# Regrowth of a melt held at its melting point

A liquid layer at its melting point $T_m$ lies on a cold solid of the same substance. The solid draws heat from the front, and the liquid freezes onto it. This guide derives the position of the front as a function of time, and from it the time in which a layer of thickness $d$ freezes. At each **Predict** prompt, write down your answer before reading on.

## 1. Premises and signs

Let $x$ point from the solid into the liquid, with $x=0$ at the initial boundary. The solid initially fills $x<0$ at the uniform temperature $T_0<T_m$. The liquid fills $0<x<d$ at $T_m$. The front is at $x=s(t)$, with $s(0)=0$, so that regrowth means $\dot s>0$.

The premises are:

1. Heat flows by conduction along $x$ alone, and the front is planar.
2. The solid has constant density $\rho$, specific heat $c$ per mass and thermal conductivity $k$. Its diffusivity is $D=k/(\rho c)$.
3. The liquid has the same density $\rho$, so freezing causes no flow and the outer surface stays at $x=d$.
4. The front is at $T_m$ whatever its speed.
5. Freezing releases the latent heat $L>0$ per mass.
6. The outer surface is thermally insulated, and no laser power is absorbed after $t=0$.

**Predict:** does the temperature of the remaining liquid change while the front advances?

It does not have to. The uniform temperature $T_m$ satisfies the conduction equation in the liquid, equals the front temperature at $x=s$, and has zero gradient at the insulated surface. It therefore meets every condition on the liquid until the layer is consumed. The task reduces to the solid:

$$
\frac{\partial T}{\partial t}=D\,\frac{\partial^2T}{\partial x^2}\quad (x<s),\qquad T(s,t)=T_m,\qquad T(-\infty,t)=T_0 .
$$

## 2. The heat balance at the front

During $dt$ a slice of liquid of thickness $ds$ becomes solid at the same temperature. Per unit area it releases the heat $\rho L\,ds$.

**Predict:** into which side does this heat flow?

The gradient in the liquid is zero, so no heat flows there. All of it enters the solid, in the direction of $-x$. Fourier's law gives the flux along $+x$ as $-k\,\partial T/\partial x$, so the flux along $-x$ is $+k\,\partial T/\partial x$. Hence

$$
\rho L\,\dot s=k\left.\frac{\partial T}{\partial x}\right|_{x=s^-}.
$$

The temperature rises towards the front, so the right side is positive, in agreement with $\dot s>0$.

## 3. One variable instead of two

While liquid remains, the conditions on the solid contain no length: $d$ does not enter them. The diffusivity and the time form the length $\sqrt{Dt}$. This suggests seeking a solution of the form

$$
T=T_0+(T_m-T_0)\,\theta(\eta),\qquad \eta=\frac{x}{2\sqrt{Dt}} .
$$

**Predict:** what ordinary differential equation does $\theta$ obey?

The chain rule needs $\partial\eta/\partial t=-\eta/(2t)$ and $\partial\eta/\partial x=1/(2\sqrt{Dt})$. The conduction equation becomes

$$
-\frac{\eta}{2t}\,\theta'=D\,\frac{\theta''}{4Dt}
\quad\Longrightarrow\quad
\theta''+2\eta\,\theta'=0 .
$$

Multiplication by $e^{\eta^2}$ turns the left side into a derivative, $(e^{\eta^2}\theta')'=0$. So $\theta'=C e^{-\eta^2}$ with a constant $C$. With $\theta(-\infty)=0$, integration gives

$$
\theta(\eta)=C\int_{-\infty}^{\eta}e^{-y^2}dy
=\frac{\sqrt\pi}{2}\,C\,[1+\operatorname{erf}\eta],
\qquad
\operatorname{erf}\eta=\frac{2}{\sqrt\pi}\int_0^\eta e^{-y^2}dy .
$$

## 4. Why the front follows a square root

At the front $\theta=1$. Since $1+\operatorname{erf}\eta$ is positive, this requires $C>0$, and $\theta$ is then strictly increasing. It takes the value 1 at one value of $\eta$, which we call $b$.

**Predict:** what does a fixed $\eta=b$ at the front say about $s(t)$?

It says that $s/(2\sqrt{Dt})=b$ at all times, or

$$
\boxed{\,s(t)=2b\sqrt{Dt}\,}
$$

The condition $\theta(b)=1$ also fixes $C$, and the temperature in the solid is

$$
T(x,t)=T_0+(T_m-T_0)\,\frac{1+\operatorname{erf}\!\big(x/(2\sqrt{Dt})\big)}{1+\operatorname{erf}b}.
$$

The initial condition holds as well: for fixed $x<0$ and $t\to0^+$, $\eta\to-\infty$ and $T\to T_0$. The heat balance at the front remains, and it will determine $b$.

## 5. The equation for $b$

The derivative of the error function gives the gradient at the front:

$$
\left.\frac{\partial T}{\partial x}\right|_{s^-}
=\frac{T_m-T_0}{1+\operatorname{erf}b}\;\frac{2}{\sqrt\pi}e^{-b^2}\;\frac{1}{2\sqrt{Dt}}
=\frac{T_m-T_0}{1+\operatorname{erf}b}\;\frac{e^{-b^2}}{\sqrt{\pi Dt}} .
$$

The front speed is $\dot s=b\sqrt{D/t}$. With $k=\rho cD$ the heat balance reads

$$
\rho L\,b\sqrt{\frac Dt}
=\rho cD\,\frac{T_m-T_0}{1+\operatorname{erf}b}\;\frac{e^{-b^2}}{\sqrt{\pi Dt}} .
$$

**Predict:** which quantities cancel?

Both sides contain $\rho\sqrt{D/t}$. The time cancels, so one constant $b$ satisfies the balance at every instant. The result is

$$
\boxed{\,\sqrt\pi\,b\,e^{b^2}\,[1+\operatorname{erf}b]=S,\qquad S=\frac{c\,(T_m-T_0)}{L}\,}
$$

The dimensionless number $S$ compares the heat needed to warm the solid from $T_0$ to $T_m$ with the latent heat of the same mass.

**Is there one root?** Since $S>0$ and both $e^{b^2}$ and $1+\operatorname{erf}b$ are positive, $b$ must be positive. Call the left side $F(b)$. Its derivative is

$$
F'(b)=\sqrt\pi\,(1+2b^2)\,e^{b^2}[1+\operatorname{erf}b]+2b,
$$

which is positive for $b\ge0$. As $F(0)=0$ and $F\to\infty$ for $b\to\infty$, each $S>0$ gives one root $b$, and a larger $S$ gives a larger $b$.

## 6. A check by counting all the heat

The front condition is local. A balance over the whole body tests the result by another route.

**Predict:** the part $x<0$ warms up. Does the latent heat alone pay for this?

No. The regrown layer $0<x<s$ also cools below $T_m$ and gives up heat. The latent heat equals the heat gained in $x<0$ minus the heat given up by the cooling of the regrown layer:

$$
\rho Ls=\rho c\,(T_m-T_0)\,2\sqrt{Dt}\left[\int_{-\infty}^{0}\theta\,d\eta-\int_0^b(1-\theta)\,d\eta\right].
$$

The bracket equals $\int_{-\infty}^b\theta\,d\eta-b$. Differentiation confirms that $\eta(1+\operatorname{erf}\eta)+e^{-\eta^2}/\sqrt\pi$ is an antiderivative of $1+\operatorname{erf}\eta$.

It vanishes at $-\infty$. To see this, take $\eta<0$. For $y\le\eta$ we have $|y|/|\eta|\ge1$, so

$$
\int_{-\infty}^{\eta}e^{-y^2}dy\le\int_{-\infty}^{\eta}\frac{|y|}{|\eta|}e^{-y^2}dy=\frac{e^{-\eta^2}}{2|\eta|},
$$

and $|\eta|(1+\operatorname{erf}\eta)\le e^{-\eta^2}/\sqrt\pi\to0$. Therefore

$$
\int_{-\infty}^b\theta\,d\eta-b
=\frac{b(1+\operatorname{erf}b)+e^{-b^2}/\sqrt\pi}{1+\operatorname{erf}b}-b
=\frac{e^{-b^2}}{\sqrt\pi\,(1+\operatorname{erf}b)} .
$$

With $s=2b\sqrt{Dt}$ the balance becomes

$$
Lb=c\,(T_m-T_0)\,\frac{e^{-b^2}}{\sqrt\pi\,(1+\operatorname{erf}b)},
$$

which is the boxed equation for $b$ again.

## 7. Freezing time and its consequences

The layer is consumed when $s(t_d)=d$. Squaring $d=2b\sqrt{Dt_d}$ gives

$$
\boxed{\,t_d=\frac{d^2}{4b^2D}\,}
$$

**Predict:** when is half of the thickness frozen?

At $t_d/4$, since $t\propto s^2$. The second half of the layer takes three times as long as the first.

**Predict:** how does the final front speed compare with the mean speed $d/t_d$?

From $s\propto\sqrt t$ follows $\dot s=s/(2t)$. At the end this is $d/(2t_d)$, half of the mean speed. Towards $t=0$ the speed $b\sqrt{D/t}$ grows without bound, a consequence of the initial temperature step together with premise 4.

**Predict:** does a warmer substrate shorten or lengthen the freezing time?

Raising $T_0$ at fixed $T_m$, $c$, $L$ and $D$ lowers $S$, hence $b$, and so lengthens $t_d$.

**Predict:** how does the temperature at the original boundary $x=0$ vary with time?

There $\eta=0$ at every $t>0$, so the temperature is constant:

$$
T_i=T_0+\frac{T_m-T_0}{1+\operatorname{erf}b} .
$$

Because $0<\operatorname{erf}b<1$, it lies between the midpoint $(T_0+T_m)/2$ and $T_m$.

**A bound without solving for $b$.** For $b>0$ both $e^{b^2}$ and $1+\operatorname{erf}b$ exceed 1, so $S=F(b)>\sqrt\pi\,b$. Thus $b<S/\sqrt\pi$ and

$$
t_d>\frac{\pi d^2}{4S^2D} .
$$

This gives a quick test for any numerical root.

## 8. Illustration: a thin melt on a model III–V semiconductor

Take a melt of thickness $d=$ 80 nm on a model III–V semiconductor initially at $T_0=$ 300 K. The model's parameters are assumed:

| Assumed parameter | Value |
|---|---|
| melting point $T_m$ | 1500 K |
| specific heat $c$ | 400 J/(kg K) |
| latent heat $L$ | 7 × 10⁵ J/kg |
| diffusivity of the solid $D$ | 0.05 cm²/s |

**Step 1.** The ratio of heats is $S=c(T_m-T_0)/L=$ 0.686.

**Step 2.** The root of $\sqrt\pi\,b\,e^{b^2}[1+\operatorname{erf}b]=S$ is $b=$ 0.275.

**Predict:** before using this root, what is the least freezing time that the bound allows?

The bound gives 2.14 ns.

**Step 3.** The freezing time is

$$
t_d=\frac{d^2}{4b^2D},
$$

which equals 4.22 ns and lies above the bound, as it must. Half of the thickness is frozen after 1.06 ns.

**Step 4.** The mean front speed is 18.9 m/s, and the speed at the end of freezing is 9.47 m/s. The original boundary stays at 1221 K throughout the regrowth.

For this model, the 80 nm melt therefore resolidifies in 4.22 ns.

$T_0$, the initial temperature of the solid, is varied in the plot of the freezing time $t_d$ and its lower bound, with $d=$ 80 nm and the assumed values of $T_m$, $c$, $L$ and $D$ held fixed. A warmer substrate lengthens the freezing time, and the ratio of $t_d$ to the bound shrinks as $T_0$ rises towards $T_m$.

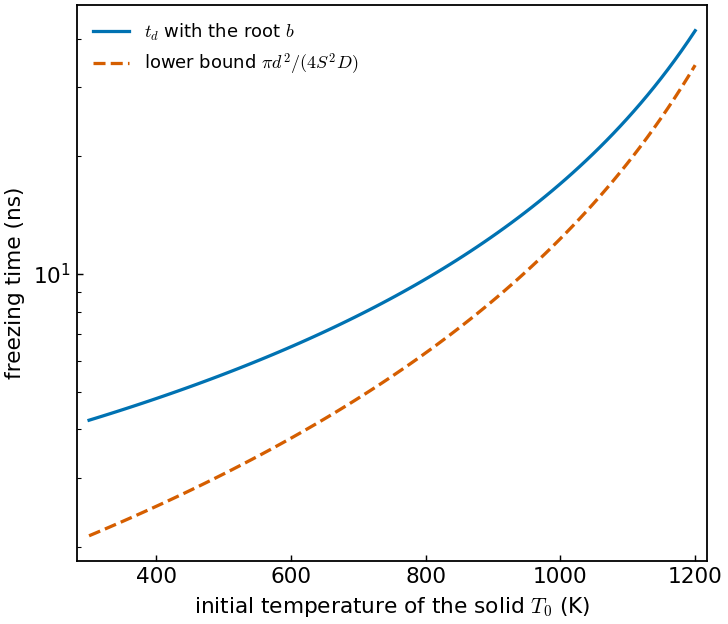

